## How does edge roughness scale during a brief reflow of block-copolymer lamellae?

After PMMA removal I model a lamellar edge as relaxing by $\partial_t y=\nu\,\partial_x^2y$. How does its roughness depend on time, correlation length and measured length, and where do the regimes change?

---

**Premises.** Let $y(x,t)$ be the displacement of one infinitely long edge, with constant $\nu>0$ and no noise or pinning. The initial edge is statistically homogeneous, with zero mean and covariance $\sigma_0^2e^{-|r|/\xi}$ at separation $r$.

**Dimensional analysis.** Linearity makes the variance $\sigma^2$ proportional to $\sigma_0^2$. Since $\nu$ has dimensions length²/time, their ratio depends on one group,

$$q=\frac{2\nu t}{\xi^2}.$$

A measured length $L$ adds a second, $\lambda=L/\xi$.

**Variance.** The Fourier transform of the covariance is $S(k)=2\sigma_0^2\xi/(1+k^2\xi^2)$. Amplitudes decay as $e^{-\nu k^2t}$, so $\sigma^2=\int_{-\infty}^{\infty}S\,e^{-2\nu k^2t}\,dk/2\pi$. With $u=k\xi$,

$$F(q)\equiv\frac{\sigma^2}{\sigma_0^2}=\frac2\pi\int_0^\infty\frac{e^{-qu^2}}{1+u^2}\,du .$$

Differentiating gives $F'-F=-1/\sqrt{\pi q}$ with $F(0)=1$, whose solution is

$$\boxed{F=e^q\operatorname{erfc}\sqrt q}$$

**Small $q$ (short time, small $\nu$ or large $\xi$).** Expanding in $\sqrt q$,

$$F=1-2\sqrt{q/\pi}+q+O(q^{3/2}).$$

The square root arises because modes with $u\gtrsim q^{-1/2}$ are erased, and the $u^{-2}$ tail holds a weight of order $\sqrt q$ there.

**Large $q$ (long time, large $\nu$ or small $\xi$).** Insert $1/(1+u^2)=1-u^2+u^4/(1+u^2)$ and integrate term by term:

$$F=\frac1{\sqrt{\pi q}}\left(1-\frac1{2q}+\epsilon\right),\qquad 0<\epsilon<\frac3{4q^2}.$$

To leading order $\sigma^2=\sigma_0^2\xi/\sqrt{2\pi\nu t}$, so the initial edge enters through its long-wave power $S(0)=2\sigma_0^2\xi$. The variance falls as $t^{-1/2}$ and the rms roughness as $t^{-1/4}$: halving $\sigma$ takes 16 times as long a reflow.

The crossover between these regimes can be placed at $F=1/2$, where $q$ = 0.591.

**Finite length.** Averaging a mode over $L$ multiplies it by $\sin(kL/2)/(kL/2)$. The expected variance about the segment's own mean, divided by $\sigma_0^2$, is therefore

$$F_L=\frac2\pi\int_0^\infty\frac{e^{-qu^2}}{1+u^2}\left[1-\frac{\sin^2(\lambda u/2)}{(\lambda u/2)^2}\right]du .$$

For $\lambda\gg\max(1,\sqrt q)$, the subtracted term is a narrow peak at $u=0$ of area $\pi/\lambda$, giving

$$F_L\simeq F-\frac2\lambda .$$

For $q\gg\max(1,\lambda^2)$, the bracket expands as $\lambda^2u^2/12-\lambda^4u^4/360+\dots$, giving

$$F_L\simeq\frac{\lambda^2}{24\sqrt\pi\,q^{3/2}}\left(1-\frac{30+\lambda^2}{20q}\right).$$

The $t^{-1/2}$ law thus holds for $1\ll q\ll\lambda^2$. Its asymptote meets the $t^{-3/2}$ asymptote at $q=\lambda^2/24$, or $t_L=L^2/(48\nu)$.

**Numbers.** For a model lamella, assume $\sigma_0$ = 1.5 nm, $\xi$ = 20 nm and $\nu$ = 2 nm²/s.

| $t$ (s) | $q$ | $F$ | $\sigma$ (nm) |
|---|---|---|---|
| 1 | 0.010 | 0.896 | 1.42 |
| 10 | 0.10 | 0.724 | 1.28 |
| 100 | 1.0 | 0.428 | 0.981 |
| 1000 | 10 | 0.171 | 0.620 |

The model's variance halves after 59.1 s and its rms roughness after 421 s. Measuring over $L$ = 1000 nm lowers $F$ by about 0.040 while $\sqrt q\ll\lambda$, and $t_L$ = 1.04 × 10⁴ s. A reflow of 10 s lies before both crossovers and removes 15% of the rms roughness.

How much of the $t^{-1/2}$ law survives in a segment of finite length? The plot shows $F$ and $F_L$ against $q$ for $\lambda$ = 50, with the leading terms of the three regimes joined into a broken line. The infinite edge settles onto the $q^{-1/2}$ asymptote, but the segment runs near it only briefly: $F_L$ is already well below $F$ at $t_L$, where $q$ = 104, and then steepens toward $q^{-3/2}$.

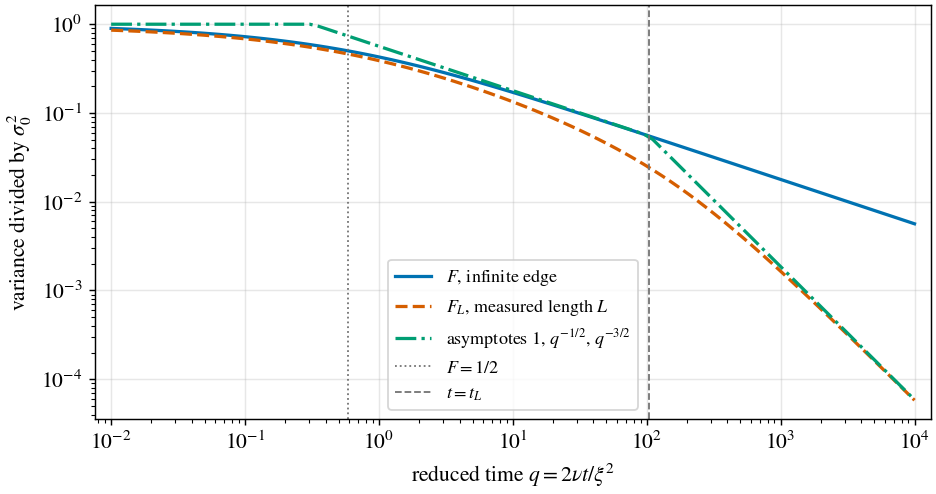

